E-to-H hysteresis: cusp condition, limits and scaling

MODEL

An inductive discharge is driven at fixed coil current amplitude I (peak value). Let x be the electron density divided by the density at which inductive loading peaks. The plasma receives

P_abs = ½ I² [R_c + 2R_m x/(1+x²)].

R_c represents capacitive heating of the plasma and is taken as independent of x. Copper loss in the coil is not included in it. R_m is the peak inductive loading, reached at x = 1. The loss is P_loss = P₁ x^s, with 0 < s < 1 unless stated otherwise. The stored electron energy rises with x and changes at the rate P_abs − P_loss.

DIMENSIONAL ANALYSIS

Besides x and s, two groups remain:

r = R_c/R_m,  j = I² R_m/(2P₁).

Steady states satisfy j(x) = x^s/[r + 2x/(1+x²)]. A state is stable where j rises with x: a small excess density then makes loss exceed absorption. Hysteresis needs a falling stretch between two rising ones.

THE CUSP

Put x = tan(θ/2), so that 2x/(1+x²) = sin θ and (1−x²)/(1+x²) = cos θ. Then

d ln j/d ln x = [s r − sin θ (cos θ − s)]/(r + sin θ).

The function f(θ) = sin θ (cos θ − s) is positive for 0 < θ < arccos s and vanishes at both ends. Setting f′ = 0 gives 2cos²θ − s cos θ − 1 = 0, with one root in that interval:

cos θ* = [s + √(8+s²)]/4.

For 0 < r < r* = f(θ*)/s there are two folds, and j rises, falls and rises again. They merge at r*, the cusp. With q = tan²(θ*/2), hysteresis therefore requires

R_c/R_m < r* = 2√q [1−s−(1+s)q]/[s(1+q)²],
q = [3 − √(8+s²)]/(1+s).

For s = 1, f is negative throughout 0 < θ < π, so R_c > 0 gives no hysteresis.

LIMITS IN s

• s → 0: the maximum of ½ sin 2θ − s sin θ starts at θ = π/4. Second-order expansion gives
r* ≈ 1/(2s) − 1/√2 + s/8.

• s → 1: let δ = 1−s. Since (1+s)q² − 6q + 1−s = 0, q ≈ δ/6 + δ²/108, and
r* ≈ (2√6/9) δ^(3/2) (1 + 11δ/12).

The two truncated forms intersect at s = 0.633, taken here as the crossover.

LIMITS IN r

• r ≪ r*: define a = s r/[2(1−s)] and x₀ = √[(1−s)/(1+s)]. Expanding s r = f gives the folds
x₁ ≈ a + a³(3−s)/(1−s),
x₂ ≈ x₀ − s r/[(1−s)(1+s)²].
Because j is stationary at a fold, its first corrections follow without the shifts in x:
j_up ≈ (s/2) a^(s−1) (1 + s a²),
j_down ≈ x₀^(s−1)/(1+s) × [1 − r/√(1−s²)], for r ≪ √(1−s²) as well.
Thus I_up ∝ R_c^(−(1−s)/2) at leading order, while I_down tends to a finite value.

• r just below r*: the folds sit at θ* ± Δ, with
Δ² ≈ 2s(r*−r)/[sin θ* √(8+s²)].
Integrating the slope between them gives
ln(j_up/j_down) ≈ (2s/3) √(8+s²) Δ³/(sin θ* cos θ*).
The window closes as (r*−r)^(3/2).

• r → ∞: the smallest value of d ln j/d ln x tends to s − 1/(2r), so the curve approaches j = x^s/r.

LIMITS IN DRIVE

Let X = (r j)^(1/s).

• Weak drive, X ≪ s r and X ≪ 1, on the low-density branch: x ≈ X[1 + 2X/(s r)].
• Strong drive, X ≫ 1/(s r) and X ≫ 1: x ≈ X[1 + 2/(s r X)].
• Between them, for r ≪ 1 and 1 ≪ x ≪ 2/r, let Y = (2j)^(1/(1+s)). Then
x ≈ Y[1 + (rY/2 − 1/Y²)/(1+s)].

Capacitive and inductive loading are equal at x = [1 ∓ √(1−r²)]/r for r < 1, which tends to r/2 and 2/r for small r. The lower fold lies at s/(1−s) times the first crossover at leading order.

NUMBERS: SHIELDED NITROGEN SOURCE

All inputs are assumed model parameters: s = 0.9, R_c = 0.01 Ω, R_m = 10 Ω and P₁ = 500 W. The results belong to this model.

Ratio r: 0.00100
Cusp r*: 0.0190 (s → 1 form: 0.0188)
Largest R_c with hysteresis: 0.190 Ω
Upward jump: I = 8.79 A, x from 0.00450 to 0.702
Downward jump: I = 7.80 A, x from 0.227 to 7.20 × 10⁻⁴

R_c is below a tenth of its cusp value, so the source has hysteresis. In the small-r limit, a further tenfold cut in R_c at fixed R_m multiplies I_up by 1.12. Lowering R_c at fixed R_m therefore raises the upper edge of the window with the exponent (1−s)/2 = 0.050, while the lower edge tends to a finite current.

The plot below shows both jump currents against R_c, with s = 0.9, R_m = 10 Ω and P₁ = 500 W held fixed. Between the curves the low- and high-density states are both stable. Toward small R_c the upper edge keeps rising while the lower one levels off; toward large R_c the window narrows and closes at the cusp, R_c = 0.190 Ω.

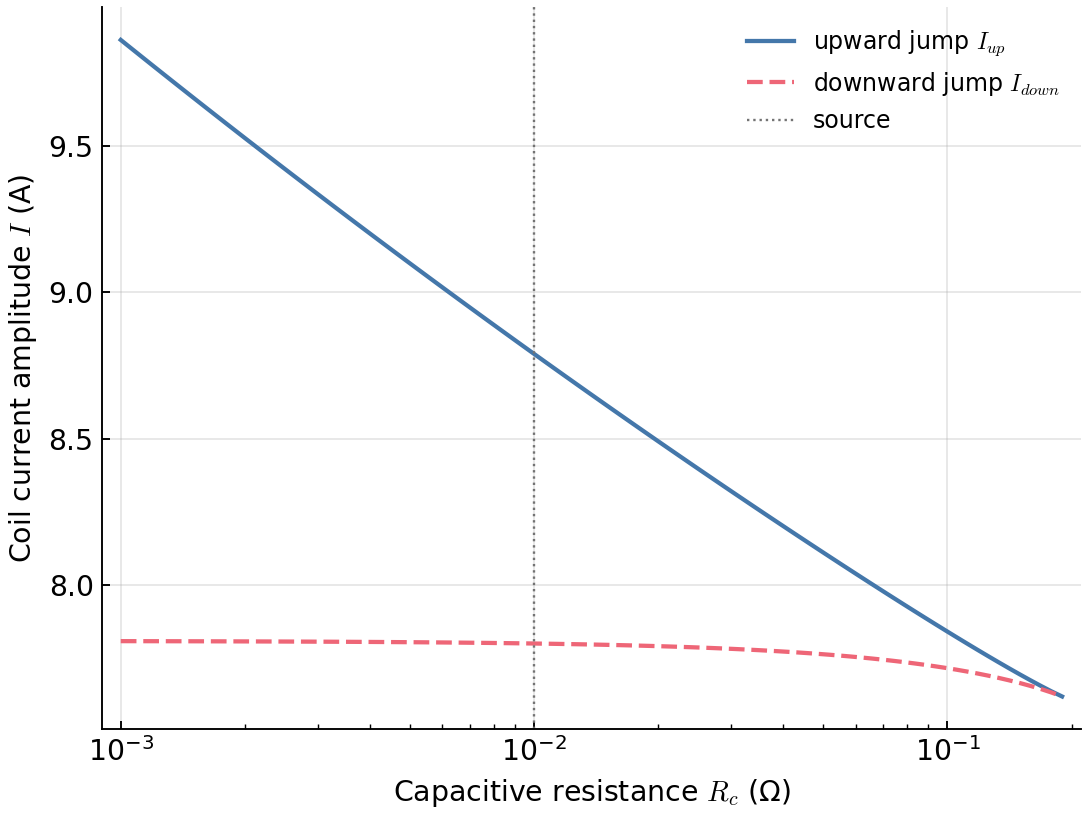

